\section*{Berry pseudorotation levels of a trigonal bipyramid}

In a trigonal bipyramid XY$_5$ with five identical ligands, Berry steps join 20 labelled structures into one network. Tunnelling along its links splits a totally symmetric level with $J=0$ into six levels $E_0+k\beta$, with $k=\pm3,\pm2,\pm1$. The problems below derive this spectrum and its nuclear spin weights, and apply both to the TaCl$_5$ monomer.

\textbf{Conventions.} The ligands carry the labels 1 to 5. A \emph{version} is a labelled bipyramid; two labelled bipyramids are the same version if a rotation carries one into the other. A \emph{placement} $(a,b;c,d,e)$ puts ligand $a$ at the north pole, $b$ at the south pole, and $c,d,e$ on the equator, counterclockwise as seen from the north. A permutation $\pi$ replaces each label $i$ by $\pi(i)$. The operation $E^*$ inverts all particle positions through the centre of mass. The full group is $G=S_5\times\{E,E^*\}$, with $2\cdot5!$ elements.

\subsection*{Problem 1: Count and name the versions}

Show that there are 20 versions, and that a version is fixed by its axial pair and one sign.

\textbf{Solution.} There are $5!$ placements. The rotation group $D_3$ of the bipyramid has 6 elements, and each of them turns a placement into another placement of the same version. No rotation except the identity leaves all five labels in place, so the number of versions is
\begin{equation}
\frac{5!}{6}=20 .
\end{equation}

Let $s=\pm1$ be the sign of the list $(a,b,c,d,e)$, read as a permutation of $(1,2,3,4,5)$. A threefold rotation gives $(a,b;d,e,c)$, which is an even rearrangement. A half-turn about the axis through $c$ exchanges the poles and reverses the sense of the equator. It gives $(b,a;c,e,d)$, which consists of two exchanges and is again even. These rotations generate $D_3$, so $s$ belongs to the version and not to the chosen placement.

For a given axial pair $P=\{a,b\}$ there are $2!\cdot3!=12$ placements, six with each sign. Six placements make one version. Hence each of the 10 pairs $P$ occurs in two versions, and $(P,s)$ names a version uniquely.

\subsection*{Problem 2: Let the group act on the versions}

Find the action of $\pi$ and $E^*$ on $(P,s)$, and the subgroup that leaves one version unchanged.

\textbf{Solution.} Relabelling by $\pi$ changes the axial pair to $\pi P$ and multiplies the sign of the list by $\mathrm{sgn}\,\pi$.

For $E^*$, follow the inversion by a half-turn about the polar axis. The product is the reflection in the equatorial plane, and the added rotation does not change the version. This reflection exchanges the poles and leaves the equator as it is, so $(a,b;c,d,e)$ becomes $(b,a;c,d,e)$. The two actions are therefore
\begin{equation}
\pi:(P,s)\to(\pi P,\ s\,\mathrm{sgn}\,\pi),\qquad
E^*:(P,s)\to(P,-s).
\label{eq:action}
\end{equation}

A version stays unchanged if $\pi P=P$ and the sign is restored. There are 12 permutations with $\pi P=P$. The even ones restore the sign alone, and the odd ones restore it together with $E^*$. The resulting 12 operations include $(cde)$, $(ab)(de)$, $(ab)E^*$ and $(de)E^*$. They form the molecular symmetry group $D_{3h}$ of one version, with $(ab)E^*$ in the role of the horizontal reflection. The ratio of the group orders, $2\cdot5!/12=20$, agrees with Problem 1 and shows that $G$ can carry any version into any other.

\subsection*{Problem 3: Follow one Berry step}

In a Berry step one equatorial ligand, the pivot, stays equatorial. The two axial ligands become equatorial, and the other two equatorial ligands become axial. Find the graph that these steps form.

\textbf{Solution.} Use unit vectors for the bond directions. Start from $(a,b;c,d,e)$ with the north pole along $+z$ and the pivot $c$ along $+x$. Ligands $d$ and $e$ then lie in the $xy$ plane, on the sides of $+y$ and $-y$.

During the step $d$ and $e$ open to the directions $+y$ and $-y$, while $a$ and $b$ bend away from the pivot. The end directions are
\begin{equation}
\mathbf c=(1,0,0),\quad
\mathbf d=(0,1,0),\quad
\mathbf e=(0,-1,0),\quad
\mathbf a,\mathbf b=\left(-\tfrac12,0,\pm\tfrac{\sqrt3}{2}\right).
\end{equation}

Take $d$ as the new north pole. Since
\begin{equation}
(\mathbf c\times\mathbf b)\cdot\mathbf d=\tfrac{\sqrt3}{2}>0,
\end{equation}
the counterclockwise order of the new equator is $c,b,a$. The product is $(d,e;c,b,a)$. Position by position, the labels have changed as $a\to d\to b\to e\to a$, which is a cycle of four and therefore odd. The step reads
\begin{equation}
(P,s)\to(Q,-s),\qquad P\cap Q=\emptyset .
\label{eq:step}
\end{equation}

Three equatorial ligands offer three pivots, and the three pivots give the three pairs $Q$ disjoint from $P$. Each version thus has three neighbours, and each neighbour has the opposite sign. The graph is cubic and bipartite.

To name it, replace each version $(Q,-)$ by the triple of ligands not in $Q$. Then $(P,+)$ and $(Q,-)$ are neighbours precisely when the pair $P$ lies inside the triple. The 10 pairs and 10 triples of five objects, with inclusion as incidence, are the points and lines of the Desargues configuration. The network is its incidence graph, the Desargues--Levi graph.

\subsection*{Problem 4: Reduce the Hamiltonian to two numbers}

Take a nondegenerate level with $J=0$ that is totally symmetric in the $D_{3h}$ group of its version. Retain one localised state per version, take these states as orthonormal, and keep couplings between versions one Berry step apart. Show that one energy $E_0$ and one real coupling $\beta$ remain.

\textbf{Solution.} Let $\Phi_0$ be the state localised at a reference version $v_0$. For another version $v$ choose an operation $g$ of $G$ with $gv_0=v$, and set $\Phi_v=g\Phi_0$. Two choices of $g$ differ by an operation that leaves $v_0$ unchanged. That operation also leaves $\Phi_0$ unchanged, because the level is totally symmetric. The definition is therefore free of any choice of sign, and $g\Phi_v=\Phi_{gv}$ holds for all $g$ and $v$.

The Hamiltonian commutes with $G$, so that
\begin{equation}
\langle\Phi_{gv}|H|\Phi_{gw}\rangle=\langle\Phi_v|H|\Phi_w\rangle .
\end{equation}

All versions are equivalent under $G$, which makes the diagonal elements equal; call them $E_0$. The operation $(cde)$ keeps a version and permutes its three pivots cyclically. Hence all ordered pairs of neighbours are equivalent too, and they share one coupling $\beta$. The pair $(w,v)$ is among them along with $(v,w)$, so Hermiticity gives $\beta=\beta^*$, and $\beta$ is real.

Let $A$ be the $10\times10$ matrix with $A_{PQ}=1$ for disjoint pairs and $A_{PQ}=0$ otherwise. Let $\sigma_x$ be the $2\times2$ matrix that exchanges $s=+1$ and $s=-1$. By Eq.~\eqref{eq:step},
\begin{equation}
H=E_0\,\mathbf 1+\beta\,A\otimes\sigma_x .
\label{eq:ham}
\end{equation}

\subsection*{Problem 5: Diagonalise the matrix of pairs}

Find the eigenvalues $\mu$ of $A$ and their multiplicities without expanding a determinant.

\textbf{Solution.} The element $(A^2)_{PQ}$ counts the pairs disjoint from both $P$ and $Q$. There are three cases.
\begin{itemize}
\item For $P=Q$, three ligands remain, and they form 3 pairs.
\item If $P$ and $Q$ share one ligand, two ligands remain, and they form 1 pair.
\item If $P$ and $Q$ are disjoint, one ligand remains, and it forms no pair.
\end{itemize}

With $U$ the matrix whose elements are all 1, the three cases combine to $A^2=3\cdot\mathbf 1+(U-\mathbf 1-A)$, or
\begin{equation}
A^2+A-2\cdot\mathbf 1=U .
\label{eq:square}
\end{equation}

The uniform vector has $\mu=3$, because each row of $A$ contains three ones. A vector orthogonal to it is annihilated by $U$, so its eigenvalue obeys $\mu^2+\mu-2=0$. This gives $\mu=1$ or $\mu=-2$. Let their multiplicities be $m_1$ and $m_2$. The dimension and the zero trace of $A$ require
\begin{equation}
m_1+m_2=9,\qquad 3+m_1-2m_2=0 .
\end{equation}
The solution is $m_1=5$ and $m_2=4$. The eigenvalues of $A$ are $3$, $1$ and $-2$, with multiplicities 1, 5 and 4.

\subsection*{Problem 6: Obtain the six levels and their parities}

Find the spectrum of Eq.~\eqref{eq:ham} and the parity $p$ of each level under $E^*$.

\textbf{Solution.} By Eq.~\eqref{eq:action}, $E^*$ acts on the localised states as $\mathbf 1\otimes\sigma_x$. It commutes with $H$ and has the eigenvalues $p=\pm1$. In a subspace of given $p$ the matrix $\sigma_x$ becomes the number $p$, and therefore
\begin{equation}
E=E_0+k\beta,\qquad k=p\mu .
\label{eq:levels}
\end{equation}

\begin{center}
\begin{tabular}{rrrr}
\hline
$k$ & $p$ & $\mu$ & degeneracy\\
\hline
$3$ & $+1$ & $3$ & 1\\
$2$ & $-1$ & $-2$ & 4\\
$1$ & $+1$ & $1$ & 5\\
$-1$ & $-1$ & $1$ & 5\\
$-2$ & $+1$ & $-2$ & 4\\
$-3$ & $-1$ & $3$ & 1\\
\hline
\end{tabular}
\end{center}

The degeneracies add up to 20. The outermost levels lie at $E_0\pm3\beta$, so the total width is $6|\beta|$. These degeneracies count spatial states; the nuclear spins enter next.

\subsection*{Problem 7: Add the nuclear spins}

The five ligand nuclei are identical fermions with $n=2I+1$ spin states each, and $H$ does not act on the spins. Count the antisymmetric states that belong to each level.

\textbf{Solution.} First find the characters of the permutations. For $p=+1$ the basis states are the sums of $(P,+)$ and $(P,-)$, and $\pi$ moves them as it moves the pairs. For $p=-1$ they are the differences, and Eq.~\eqref{eq:action} adds the factor $\mathrm{sgn}\,\pi$.

Next separate the pair space. Let $f_i$ be the sum of the four pair vectors whose pair contains ligand $i$, and let $u$ be the sum of all ten. A pair without ligand $i$ is disjoint from two pairs that contain $i$, and a pair with ligand $i$ is disjoint from none. Hence
\begin{equation}
Af_i=2(u-f_i).
\end{equation}

A combination $\sum_i c_if_i$ with $\sum_i c_i=0$ then has $\mu=-2$. Its component on the pair $\{j,k\}$ is $c_j+c_k$, and these components all vanish only if every $c_i$ vanishes. The combinations thus fill the whole fourfold space. Its character $\chi_4$ is the number of fixed ligands minus 1. The fivefold space has the rest, so $\chi_5$ is the number of fixed pairs minus the number of fixed ligands. The onefold space has $\chi_1=1$.

\begin{center}
\begin{tabular}{lrrrrr}
\hline
cycle lengths & size $N$ & cycles $z$ & sgn & $\chi_4$ & $\chi_5$\\
\hline
1,1,1,1,1 & 1 & 5 & $+$ & $4$ & $5$\\
2,1,1,1 & 10 & 4 & $-$ & $2$ & $1$\\
2,2,1 & 15 & 3 & $+$ & $0$ & $1$\\
3,1,1 & 20 & 3 & $+$ & $1$ & $-1$\\
3,2 & 20 & 2 & $-$ & $-1$ & $1$\\
4,1 & 30 & 2 & $-$ & $0$ & $-1$\\
5 & 24 & 1 & $+$ & $-1$ & $0$\\
\hline
\end{tabular}
\end{center}

A spin product state is unchanged by $\pi$ if all nuclei within a cycle have the same spin state. The spin character is therefore $n^{z}$. Projection on the antisymmetric representation gives the number of allowed states,
\begin{equation}
w=\frac{1}{5!}\sum_{\rm classes}N\,\mathrm{sgn}\;\chi\,n^{z},
\end{equation}
where $\chi$ is $\chi_1$, $\chi_4$ or $\chi_5$ for $p=+1$, and the same character times sgn for $p=-1$. The sums factorise to
\begin{equation}
\begin{aligned}
w_{\pm3}&=\frac{n(n\mp1)(n\mp2)(n\mp3)(n\mp4)}{5!},\\
w_{\pm2}&=\frac{n(n^2-1)(n\pm2)(n\pm3)}{30},\\
w_{\pm1}&=\frac{n^2(n^2-1)(n\mp2)}{24}.
\end{aligned}
\label{eq:weights}
\end{equation}
The index is $k$. Each $w_k$ counts complete space-and-spin states, so the spatial degeneracy is already contained in it.

The sum of the weights has an independent derivation. Permutations alone connect all 20 versions, so an antisymmetric state is fixed by its part at one version. That part must be unchanged by the six even permutations of $D_3$. One of them has five cycles and the other five have three, which gives
\begin{equation}
\sum_k w_k=\frac{n^5+5n^3}{6}.
\label{eq:sum}
\end{equation}
The sum of Eqs.~\eqref{eq:weights} is the same polynomial.

The ligand nuclear spin $I$ is varied in the plot, which shows the share $w_k/\sum_j w_j$ of each level in the allowed states; each plateau belongs to the half-integer spin at its centre. For $I=1/2$ the levels $k=3$, $1$ and $-2$ are missing, and for $I=3/2$ only $k=3$ is. From $I=5/2$ on all six levels occur, with $k=3$ keeping the smallest share over the plotted range.

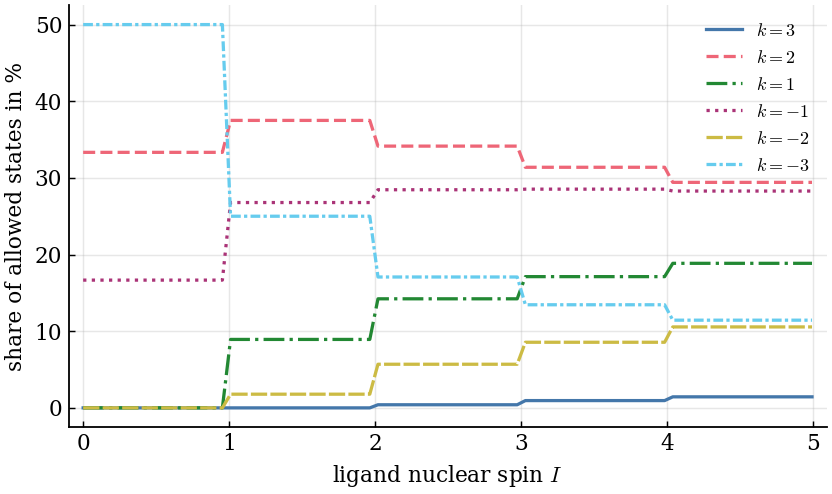

\subsection*{Problem 8: Apply the result to the TaCl$_5$ monomer}

Model the gas-phase TaCl$_5$ monomer as a $D_{3h}$ bipyramid with five chlorine nuclei of one isotope. Consider one totally symmetric vibrational level with $J=0$ in a nondegenerate, totally symmetric electronic state. The coupling is an assumed $\beta/(hc)=-0.01\ \mathrm{cm}^{-1}$, and the ligand nuclear spin is an assumed $I=1.5$. Find the levels, their weights and their shares of the level's population in thermal equilibrium at 400 K.

\textbf{Solution.} The assumed spin gives $n=2I+1=4$. The shares follow from Eqs.~\eqref{eq:levels} and \eqref{eq:weights} as
\begin{equation}
x_k=\frac{w_k\,e^{-k\beta/k_{\rm B}T}}{\sum_j w_j\,e^{-j\beta/k_{\rm B}T}} .
\end{equation}
The spin states of the tantalum nucleus multiply all weights by one common factor, which cancels in $x_k$ and is left out of $w_k$.

\begin{center}
\begin{tabular}{rrrr}
\hline
$k$ & $(E-E_0)/(hc)$ in cm$^{-1}$ & $w_k$ & $x_k$ in \%\\
\hline
$3$ & $-0.03$ & 0 & 0\\
$2$ & $-0.02$ & 84 & 37.5\\
$1$ & $-0.01$ & 20 & 8.9\\
$-1$ & $0.01$ & 60 & 26.8\\
$-2$ & $0.02$ & 4 & 1.8\\
$-3$ & $0.03$ & 56 & 25.0\\
\hline
\end{tabular}
\end{center}

The weights add up to 224, in agreement with Eq.~\eqref{eq:sum}. Between the outermost occupied levels the Boltzmann factors differ by a factor of 1.00018, so the shares follow the weights to within one part in a thousand.

The spatial spectrum has the width $6|\beta|$, here 0.06 cm$^{-1}$. Its lowest level, at $E_0+3\beta$ for the assumed negative $\beta$, is symmetric under all ligand permutations. It would need a spin state antisymmetric in five nuclei, and four spin states per nucleus cannot supply one. The factor $n-4$ in $w_3$ expresses this. The allowed levels run from $E_0+2\beta$ to $E_0-3\beta$, and their width is
\begin{equation}
5|\beta|=hc\times 0.05\ \mathrm{cm}^{-1}.
\end{equation}

In this model the monomer therefore shows five of the six pseudorotation levels. The missing one is fixed by the nuclear spin and the permutation symmetry, whatever the value of $\beta$.